# Larkin length, creep law and depinning exponents of a pinned wall

## Problem and conventions

An elastic interface with $d$ internal dimensions ($d=1,2,3$) has a scalar displacement $u(x,t)$ that obeys the overdamped Langevin equation

$$\eta\,\partial_t u=c\nabla^2u+F(x,u)+f+\chi(x,t).\tag{1}$$

Here $\eta$ is the friction coefficient, $c$ the stiffness and $f\ge 0$ a uniform drive. All forces are taken per unit $d$-dimensional volume. For $d=2$, Eq. (1) is our model of a wall between domains of polarisation $+P$ and $-P$ in a ferroelectric memory oxide. A field $E$ along the polarisation lowers the energy by $2PE$ per switched volume, so $f=2PE$. The model has local elasticity and contains no depolarisation field.

The pinning force $F$ and the thermal noise $\chi$ are independent Gaussian fields of zero mean, with

$$\overline{F(x,u)F(x',u')}=\Delta\,\rho\!\left(\frac{u-u'}{\xi}\right)\delta^d(x-x'),\qquad \langle\chi(x,t)\chi(x',t')\rangle=2\eta k_BT\,\delta^d(x-x')\,\delta(t-t').\tag{2}$$

The bar averages over disorder and the brackets over noise. The function $\rho$ is even and integrable, with $\rho(0)=1$ and a range of order one. Thus $\Delta$ is the strength of the random force and $\xi$ its range along $u$. With $F=-\partial_uV$, the deterministic force in Eq. (1) is $-\delta H/\delta u$, where

$$H=\int d^dx\,\Big[\tfrac12c(\nabla u)^2+V(x,u)-fu\Big].\tag{3}$$

In equilibrium, displacements over a large distance $L$ scale as $L^{\zeta_{\rm eq}}$. At $T=0$ the wall starts to move at a threshold $f_{\rm th}$, where displacements scale as $L^{\zeta}$ and times as $L^z$. Just above threshold the correlation length is $\Lambda\propto(f-f_{\rm th})^{-\nu}$ and the mean velocity is $v\propto(f-f_{\rm th})^{\beta}$. We take $0<\zeta_{\rm eq}<2$, $0<\zeta<2$, $z>\zeta$ and

$$\theta\equiv d-2+2\zeta_{\rm eq}>0 .$$

The sign $\sim$ means equality up to a numerical factor.

**To be shown.** The Larkin length, with its energy and force scales, is

$$L_c=\left(\frac{c^2\xi^2}{\Delta}\right)^{1/(4-d)},\qquad U_c=c\,\xi^2L_c^{\,d-2},\qquad f_c=\frac{c\,\xi}{L_c^2}.\tag{4}$$

The creep law is

$$v\sim v_0\exp\!\left[-A\,\frac{U_c}{k_BT}\left(\frac{f_c}{f}\right)^{\mu}\right],\qquad \mu=\frac{d-2+2\zeta_{\rm eq}}{2-\zeta_{\rm eq}},\tag{5}$$

where $A$ is a pure number and $v_0=f_c/\eta$. Equation (5) is a statement about the leading term of $\ln v$, for $T\to0$ followed by $f/f_c\to0$. The depinning exponents satisfy

$$\nu=\frac1{2-\zeta},\qquad \beta=\nu\,(z-\zeta).\tag{6}$$

We write $\varphi=f/f_c$, $\epsilon=(f-f_{\rm th})/f_c$ and $\tau_c=\eta L_c^2/c$, so that $v_0=\xi/\tau_c$.

## Route A: energy balance and nucleation in real space

### A1. The Larkin length

Displace a piece of linear size $L$ by $\xi$ relative to its surroundings. The gradient is of order $\xi/L$ over a volume $L^d$, so the elastic cost is

$$U_{\rm el}\sim c\,\xi^2L^{d-2}.$$

By Eq. (2), the total random force on a flat piece has zero mean and variance $\Delta L^d$. It keeps its sign over a displacement of order $\xi$, so the piece can gain

$$U_{\rm pin}\sim\xi\,(\Delta L^d)^{1/2}.$$

The ratio of gain to cost is

$$\frac{U_{\rm pin}}{U_{\rm el}}\sim\left(\frac{\Delta L^{4-d}}{c^2\xi^2}\right)^{1/2}=\left(\frac{L}{L_c}\right)^{(4-d)/2}.$$

For $d<4$ it grows with $L$. Pieces smaller than $L_c$ are held flat by elasticity, and larger pieces deform by more than $\xi$ to follow the disorder. At $L=L_c$ both energies are of order $U_c$.

The random force per unit volume, $(\Delta/L^d)^{1/2}$, falls with $L$. The smallest piece that can deform therefore sets the pinning force:

$$\left(\frac{\Delta}{L_c^d}\right)^{1/2}=\frac{c\,\xi}{L_c^2}=f_c,\qquad f_c\,\xi L_c^d=U_c .$$

This establishes Eq. (4).

### A2. The critical nucleus

For $f\ll f_c$ the wall rests in a metastable state and advances when a piece of size $L=\ell L_c$ moves to a neighbouring state. We take that state to lie at the equilibrium distance

$$w(L)=\xi\,\ell^{\,\zeta_{\rm eq}},$$

which equals $\xi$ at the Larkin length. We take the barrier between the two states at zero drive to scale as the elastic energy of this displacement:

$$c\,w^2L^{d-2}=U_c\,\ell^{\,\theta}.$$

During the move the drive does the work

$$f\,wL^d=U_c\,\varphi\,\ell^{\,d+\zeta_{\rm eq}}.$$

With numerical factors set to one, the energy of the nucleus is

$$G(\ell)=U_c\left(\ell^{\,\theta}-\varphi\,\ell^{\,d+\zeta_{\rm eq}}\right).\tag{7}$$

The second exponent exceeds the first by $2-\zeta_{\rm eq}>0$. Hence $G$ rises from zero, passes through a single maximum and returns to zero at $\ell_1=\varphi^{-1/(2-\zeta_{\rm eq})}$.

Define $\mu=\theta/(2-\zeta_{\rm eq})$, so that $\theta/(d+\zeta_{\rm eq})=\mu/(1+\mu)$. The condition $G'(\ell_*)=0$ then gives

$$\ell_*=\left[\frac{\mu}{(1+\mu)\,\varphi}\right]^{1/(2-\zeta_{\rm eq})}.\tag{8}$$

At $\ell_*$ the second term of Eq. (7) is $\mu/(1+\mu)$ times the first. The height of the maximum is therefore

$$G_*=\frac{U_c\,\ell_*^{\,\theta}}{1+\mu}=A\,U_c\,\varphi^{-\mu},\qquad A=\frac{\mu^\mu}{(1+\mu)^{1+\mu}}.\tag{9}$$

As $\varphi\to0$, $\ell_*$ diverges. The critical nucleus then lies in the range $L\gg L_c$ for which $w(L)$ was written.

### A3. The escape time

Let $\ell$ diffuse in the potential (7), continued down to $\ell=0$, with a diffusion coefficient $D\propto T$ that is independent of $\ell$. The point $\ell=0$ reflects and the point $\ell_1$ absorbs. The mean first-passage time $\tau(\ell)$ obeys the backward Fokker–Planck equation

$$D\,e^{G/k_BT}\frac{d}{d\ell}\left(e^{-G/k_BT}\frac{d\tau}{d\ell}\right)=-1,\qquad \tau'(0)=0,\quad \tau(\ell_1)=0 .$$

Two integrations give

$$\tau(0)=\frac1D\int_0^{\ell_1}dy\int_0^{y}dy'\,\exp\frac{G(y)-G(y')}{k_BT}.$$

Since $G\ge0$ on this interval, the exponent is largest at $y=\ell_*$, $y'=0$. Laplace's method gives $k_BT\ln[\tau(0)/\tau_c]\to G_*$ as $T\to0$.

Each escape advances the wall by a distance that does not depend on $T$. Hence $k_BT\ln(v_0/v)\to G_*$, and Eq. (9) turns this into the creep law (5).

### A4. Depinning

Now set $T=0$ and $0<\epsilon\ll1$. The drive exceeds the threshold by $f_c\epsilon$.

At threshold a piece of size $L$ is deformed by $w=\xi(L/L_c)^\zeta$. Taking the stiffness to be $c$ on every scale, the elastic force per unit volume in that piece is

$$\frac{c\,w}{L^2}=f_c\left(\frac{L}{L_c}\right)^{\zeta-2}.$$

This force falls with $L$ because $\zeta<2$. On short scales it exceeds the excess drive, and the wall keeps its threshold shape. On long scales the excess drive is the larger force and carries the wall along. The correlation length is the scale at which the two are equal:

$$\left(\frac{\Lambda}{L_c}\right)^{\zeta-2}\sim\epsilon,\qquad \Lambda\sim L_c\,\epsilon^{-1/(2-\zeta)}.$$

A piece of size $\Lambda$ advances by $\xi(\Lambda/L_c)^\zeta$ in a time $\tau_c(\Lambda/L_c)^z$, and such jumps follow one another. The velocity is their ratio:

$$v\sim v_0\left(\frac{\Lambda}{L_c}\right)^{\zeta-z}\sim v_0\,\epsilon^{(z-\zeta)/(2-\zeta)}.$$

These two powers of $\epsilon$ are Eq. (6).

## Route B: symmetry and rescaling of the Langevin equation

### B1. The Larkin length from perturbation theory

Set $T=f=0$ and use the convention $u(x)=\int d^dq\,(2\pi)^{-d}\,u_q\,e^{iq\cdot x}$. To first order in the disorder, $F(x,u)$ is replaced by $F(x,0)$. The static solution of Eq. (1) is then

$$u_q=\frac{F_q}{c\,q^2},\qquad \overline{F_qF_{q'}}=\Delta\,(2\pi)^d\,\delta^d(q+q').$$

The modes with $|q|>1/L$ contribute the mean square displacement

$$W^2(L)=\frac{\Delta}{c^2}\int_{|q|>1/L}\frac{d^dq}{(2\pi)^d}\,\frac1{q^4}=\frac{K_d}{4-d}\,\frac{\Delta}{c^2}\,L^{4-d},\qquad K_d=\frac{2}{(4\pi)^{d/2}\,\Gamma(d/2)}.$$

The integral converges at large $q$ because $d<4$. The replacement of $F(x,u)$ by $F(x,0)$ requires $W\ll\xi$, and $W$ reaches $\xi$ at

$$L=\left(\frac{4-d}{K_d}\right)^{1/(4-d)}L_c\sim L_c .$$

Now measure $x$ in units of $L_c$, $u$ in units of $\xi$ and $t$ in units of $\tau_c$, and divide Eq. (1) by $c\xi/L_c^2=f_c$. The friction and the stiffness become one. The disorder strength and the noise strength become

$$\frac{\Delta}{f_c^2L_c^d}=1,\qquad \frac{2\eta k_BT}{f_c^2L_c^d\,\tau_c}=\frac{2k_BT}{U_c}.$$

For a given $d$ and $\rho$, the remaining parameters are $f/f_c$, $k_BT/U_c$ and the ratio of the short-distance cutoff (the smallest length in the model) to $L_c$. We hold this ratio fixed at a small value. The scales of Eq. (4) are thus the natural units of the equation, and $f_{\rm th}\sim f_c$.

### B2. Statistical tilt symmetry

Take periodic boundaries and add to Eq. (1) a static force $h(x)$ of zero spatial mean. Let $g(x)$ solve $-c\nabla^2g=h$, so that $g_q=h_q/(cq^2)$, and substitute $u=\tilde u+g$. The force $h$ cancels, and $\tilde u$ obeys Eq. (1) with the pinning force

$$\tilde F(x,\tilde u)=F\big(x,\tilde u+g(x)\big).$$

Its correlator is

$$\overline{\tilde F(x,\tilde u)\tilde F(x',\tilde u')}=\Delta\,\rho\!\left(\frac{\tilde u-\tilde u'+g(x)-g(x')}{\xi}\right)\delta^d(x-x').$$

The delta function sets $g(x)=g(x')$, so this correlator equals that of Eq. (2). Both fields are Gaussian with zero mean and hence have the same distribution.

In a steady state whose averages do not depend on the initial shape, $\tilde u$ therefore has the statistics of the wall without $h$. Translation invariance makes its average vanish for $q\ne0$, which leaves

$$\overline{\langle u_q\rangle}=\frac{h_q}{c\,q^2}.\tag{10}$$

Equation (10) holds at those values of $T$, $f$ and $\Delta$ for which such a steady state exists. The stiffness defined by this steady-state response is $c$ at every wavelength: disorder does not renormalise it.

### B3. Rescaling

Eliminate the modes of shortest wavelength, raising the smallest length by a factor $b>1$, and then set

$$x=b\,x',\qquad u=b^{a}u',\qquad t=b^{z}t' .$$

The exponent $a$ is $\zeta_{\rm eq}$ near equilibrium and $\zeta$ at depinning. The elastic term becomes $b^{a-2}c\nabla'^2u'$. By Eq. (10) the elimination leaves $c$ unchanged, so multiplying the equation by $b^{2-a}$ restores the elastic term. The rescaling then acts on the other terms as

$$\eta'=b^{2-z}\eta,\qquad \chi'=b^{2-a}\chi,\qquad h'=b^{2-a}h .\tag{11}$$

The elimination itself changes $\eta$ and the disorder correlator, and it can shift the origin of $f$. We assume that at large scales the disorder reaches a fixed point, at which the combined step leaves its statistics unchanged. We also assume that the drive, measured from its value at that fixed point, scales as the $q\to0$ limit of $h$. Thus

$$f'=b^{2-\zeta_{\rm eq}}f\quad\text{near equilibrium},\qquad \epsilon'=b^{2-\zeta}\epsilon\quad\text{at depinning}.\tag{12}$$

### B4. Creep from the path probability

By Eq. (2), a noise history has the weight $\exp[-\int dt\,d^dx\,\chi^2/(4\eta k_BT)]$. Expressing $\chi$ through Eq. (1) gives a path the Onsager–Machlup weight $e^{-S/k_BT}$, with

$$S=\frac1{4\eta}\int dt\,d^dx\,\big(\eta\,\partial_tu-c\nabla^2u-F-f\big)^2 .\tag{13}$$

The Jacobian of this change of variables contains no $T$ and so adds nothing at order $1/T$.

For $0<f<f_{\rm th}$ the wall cannot keep advancing without noise. As $T\to0$ the rate of advance is set by the advancing path of least action. Calling that action $\Sigma(f)$, we have

$$k_BT\ln(v_0/v)\to\Sigma(f).$$

The duration of the path is free, and the substitution $t=\eta\tilde t$ removes $\eta$ from Eq. (13). Hence $\Sigma$ does not depend on $\eta$, and the renormalisation of the friction drops out.

Under Eq. (11) with $a=\zeta_{\rm eq}$, the measure in Eq. (13) supplies $b^{d+z}$, the squared bracket $b^{2\zeta_{\rm eq}-4}$ and the prefactor $b^{2-z}$. Their product gives

$$S=b^{\,d-2+2\zeta_{\rm eq}}S'=b^{\theta}S'.$$

We assume that for $f\to0$ the least action is controlled by lengths far above $L_c$, so that eliminating modes at fixed $b$ leaves its leading term unchanged. At the fixed point the rescaled problem is the original one at the drive $f'$. Therefore

$$\Sigma(f)=b^{\theta}\,\Sigma\big(b^{2-\zeta_{\rm eq}}f\big).$$

Differentiating with respect to $b$ at $b=1$ gives

$$\theta\,\Sigma+(2-\zeta_{\rm eq})\,f\,\frac{d\Sigma}{df}=0,\qquad\text{so}\qquad \Sigma\propto f^{-\theta/(2-\zeta_{\rm eq})}.$$

By B1, at a fixed ratio of the cutoff to $L_c$, $\Sigma/U_c$ is a function of $f/f_c$. Hence $\Sigma=A\,U_c(f_c/f)^\mu$ with a pure number $A$, which is Eq. (5).

### B5. Depinning from homogeneity

At $T=0$, the exponent $z$ is the value for which elimination and rescaling together leave $\eta$ fixed. The system at $\epsilon$ is then mapped onto the same system at $b^{2-\zeta}\epsilon$. Lengths are divided by $b$ and velocities by $b^{\zeta-z}$, so

$$\Lambda(\epsilon)=b\,\Lambda\big(b^{2-\zeta}\epsilon\big),\qquad v(\epsilon)=b^{\zeta-z}\,v\big(b^{2-\zeta}\epsilon\big).$$

Choose $b=(\epsilon_0/\epsilon)^{1/(2-\zeta)}$, with a fixed small $\epsilon_0>\epsilon$. The arguments on the right then equal $\epsilon_0$, and

$$\Lambda\propto\epsilon^{-1/(2-\zeta)},\qquad v\propto\epsilon^{(z-\zeta)/(2-\zeta)}.$$

This is Eq. (6).

## Values for the model wall

Assume random-field disorder, meaning $\int\rho(y)\,dy>0$. For $w\gg\xi$ the pinning energy of a displaced piece is a sum of independent contributions along $u$, with variance of order $\Delta\,\xi\,wL^d$. Equating its square root to $c\,w^2L^{d-2}$ gives

$$w^3\sim\xi^3\,(L/L_c)^{4-d},\qquad \zeta_{\rm eq}=\frac{4-d}{3}.$$

Then $\theta=2-\zeta_{\rm eq}=(d+2)/3$ and $\mu=1$, and Eq. (9) gives $A=1/4$.

For $d=2$, take the assumed parameters $c$ = 0.1 J/m², $\xi$ = 0.5 nm, $\Delta$ = 10⁻⁴ J²/m⁴ and $P$ = 0.2 C/m², at $T$ = 300 K. The following values belong to this model, with the numerical factors of Eq. (7) set to one.

Equation (4) gives $L_c$ = 5 nm, $U_c$ = 0.156 eV and $f_c$ = 2 MPa. The field that produces $f_c$ is $E_0=f_c/2P$ = 50 kV/cm. The creep law becomes $v\sim v_0e^{-E_a/E}$, with $E_a=U_cE_0/(4k_BT)$ = 75.4 kV/cm. Equations (8) and (9) give the critical nuclei:

| $E$ (kV/cm) | $f/f_c$ | $\ell_*L_c$ (nm) | $G_*/k_BT$ |
|---|---|---|---|
| 5 | 0.100 | 16.7 | 15.1 |
| 2 | 0.0400 | 33.2 | 37.7 |
| 1 | 0.0200 | 55.9 | 75.4 |

In each row the nucleus is larger than $L_c$ and the barrier exceeds $10\,k_BT$. With the assumed depinning exponents $\zeta$ = 0.75 and $z$ = 1.5, Eq. (6) gives $\nu$ = 0.80 and $\beta$ = 0.60.

The energy $G/k_BT$ of the nucleus, Eq. (7), is plotted against its size $L=\ell L_c$ for the model wall at $T$ = 300 K and the three fields of the table, with negative values drawn as zero. As the field falls from 5 to 1 kV/cm, the maximum moves from 16.7 to 55.9 nm and the barrier grows from 15.1 to 75.4 times $k_BT$, in proportion to $1/E$. The maxima lie on the line $U_c\,\ell^{4/3}/2$ given by Eq. (9).

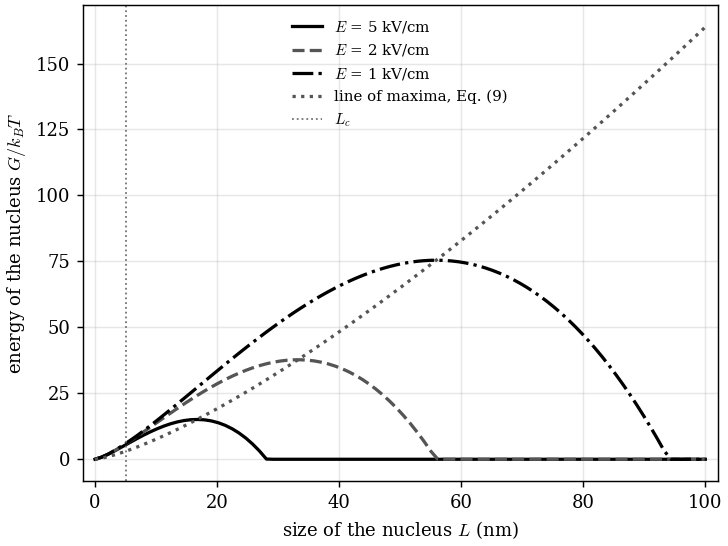

## What each route assumes

**Both routes** use overdamped motion, local harmonic elasticity, the disorder of Eq. (2) and $d<4$. The wall is larger than $L_c$, $\ell_*L_c$ and $\Lambda$. Creep is derived for $\theta>0$ in the limit $T\to0$ followed by $f/f_c\to0$, and depinning for $T=0$ and $\epsilon\to0^+$. The exponents $\zeta_{\rm eq}$, $\zeta$ and $z$ enter Eqs. (5) and (6) as inputs.

**Route A** assumes:

1. A piece of size $L$ is described by one typical displacement and one typical energy.
2. Barriers scale with the same exponent $\theta$ as the elastic energy of equilibrium displacements.
3. The escape is diffusion of a single coordinate, the size of the nucleus, and the typical barrier sets the velocity.
4. The stiffness is $c$ on every scale.
5. Above threshold the wall moves by successive jumps of size $\Lambda$, fixed by the balance of excess drive and elastic force.

It yields the size of the critical nucleus as well as the barrier. Its value of $A$ rests on the numerical factors chosen in Eq. (7).

**Route B** assumes:

1. The disorder is delta-correlated in $x$ and statistically uniform in $u$, and steady-state averages do not depend on the initial shape. From these premises it proves Eq. (10), which is assumption 4 of Route A.
2. Equilibrium and depinning are each governed by a fixed point of the rescaling.
3. The drive, measured from the fixed point, scales as a static force of long wavelength.
4. The creep rate is set by a typical least-action path, whose action is controlled by lengths far above $L_c$. This takes the place of assumptions 2 and 3 of Route A.

It requires no shape for the nucleus and no choice of escape coordinate, and it leaves the number $A$ undetermined.